Student: One oxide trap gives a Lorentzian. Why should a transistor show 1/f?

Lecturer: Sum over depth. In a model silicon nMOSFET, traps of uniform density Nₜ per volume and energy fill depths 0 < x < d from the channel. They switch independently, exchanging electrons with the channel alone, with correlation time τ = t₀e^(x/λ) at every energy. Count each charge as if at the interface: one electron shifts the flat-band voltage by v = q/(WLC), with C = ε/h for oxide thickness h.

At occupancy p, a trap's one-sided spectrum is 4v²p(1−p)τ/(1+ω²τ²), ω = 2πf. For trap energies within ±Δ of the Fermi level, ∫p(1−p)dE = kT tanh(Δ/2kT), which tends to kT for Δ ≫ kT. With dx = λdτ/τ,

S = (A/f)(2/π)[arctan(ωt₂) − arctan(ωt₀)]
A = q²kTλNₜ/(WLC²), t₂ = t₀e^(d/λ).

For ωt₀ ≪ 1 ≪ ωt₂ this is S = A/f.

Student: Couldn't dimensions give that?

Lecturer: Partly. Independent traps make S/v² proportional to kTNₜWL, an inverse length. Then n = kTλNₜWL is a pure number, A = nv², and fS/A depends on ωt₀ and d/λ. The 1/f needs the integral.

Student: But 1/f diverges at zero frequency.

Lecturer: The arctangents prevent it:

ωt₂ ≪ 1: S ≈ (A/f)(2/π)(ωt₂−ωt₀)[1 − ω²(t₂²+t₂t₀+t₀²)/3]
ωt₀ ≪ 1 ≪ ωt₂: S ≈ (A/f)[1 − (2/π)(ωt₀ + 1/(ωt₂))]
ωt₀ ≫ 1: S ≈ A(1/t₀−1/t₂)/(π²f²) × [1 − (1/t₀²+1/(t₀t₂)+1/t₂²)/(3ω²)]

For t₂ ≫ t₀ the leading forms cross at f = 1/(4t₂) and 1/(π²t₀).

Student: And the other parameters?

Lecturer: Take them in turn.

Depth and λ: for d ≪ λ, with y = ωt₀,
S ≈ (A/f)(2/π)(d/λ)y/(1+y²) × [1 + (d/2λ)(1−y²)/(1+y²)].
As y ∝ f, the leading term is one Lorentzian, and λ cancels from it. For y ≪ 1, the crossover to 1/f is at d = x_f = λ ln(1/ωt₀); well beyond it, S ∝ λ.

Temperature, at fixed t₀ and λ: the energy integral is kT(1−2e^(−Δ/kT)) when cold and (Δ/2)[1−Δ²/(12k²T²)] when hot. These cross near kT = Δ/2.

Area and Nₜ: the mean is A/f at any n. For Poisson-placed traps, Campbell's theorem gives a device-to-device relative spread 1/(π√(3n)) in the 1/f window. It reaches 1 at n = 1/(3π²).

Student: A trap deep in a thin oxide isn't at the interface!

Lecturer: Right. Its shift carries a factor 1−x/h. With z = (x−x_f)/λ, the depth weight is sech(z)/π, of mean 0 and variance π²/4. Far from both band edges,

S ≈ (A/f)[(1−x_f/h)² + (πλ/2h)²].

For h ≫ x_f the bracket is 1−2x_f/h to first order, and S ∝ h². The crossover scale is h ~ x_f.

Student: Numbers, then.

Lecturer: Take T = 300 K, h = 3 nm, WL = 1 µm² and f = 10 Hz. Assume relative permittivity 3.9, Nₜ = 10¹⁷ cm⁻³ eV⁻¹, λ = 0.1 nm, t₀ = 10⁻¹⁰ s, d = 2.5 nm and Δ ≫ kT.

Crossovers: 0.0347 Hz and 1.01 × 10⁹ Hz; Δ = 51.7 meV; WL = 0.131 µm².
Interface-charge model: n = 0.259, relative spread 0.361, S = 5.01 × 10⁻¹² V²/Hz.
Depth-corrected: x_f = 1.89 nm, S = 7.01 × 10⁻¹³ V²/Hz.

Your objection removes more than half the predicted noise. The simple A/f law therefore requires x_f ≪ h as well as a frequency between the corners.

fS/A is plotted against frequency for both models, with h = 3 nm, λ = 0.1 nm, t₀ = 10⁻¹⁰ s and d = 2.5 nm held fixed. With every charge counted at the interface, it is flat at 1 between the corners, which is the 1/f law, and falls off outside them. With the depth correction it stays lower and climbs across most of that window, because higher frequencies probe shallower traps.

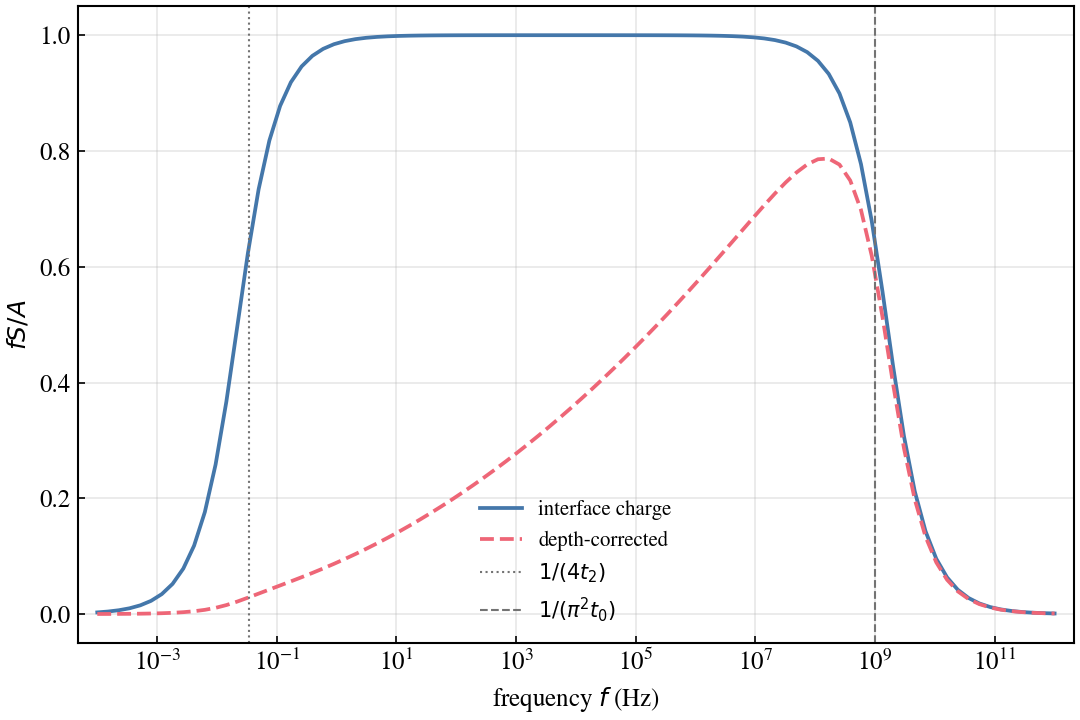

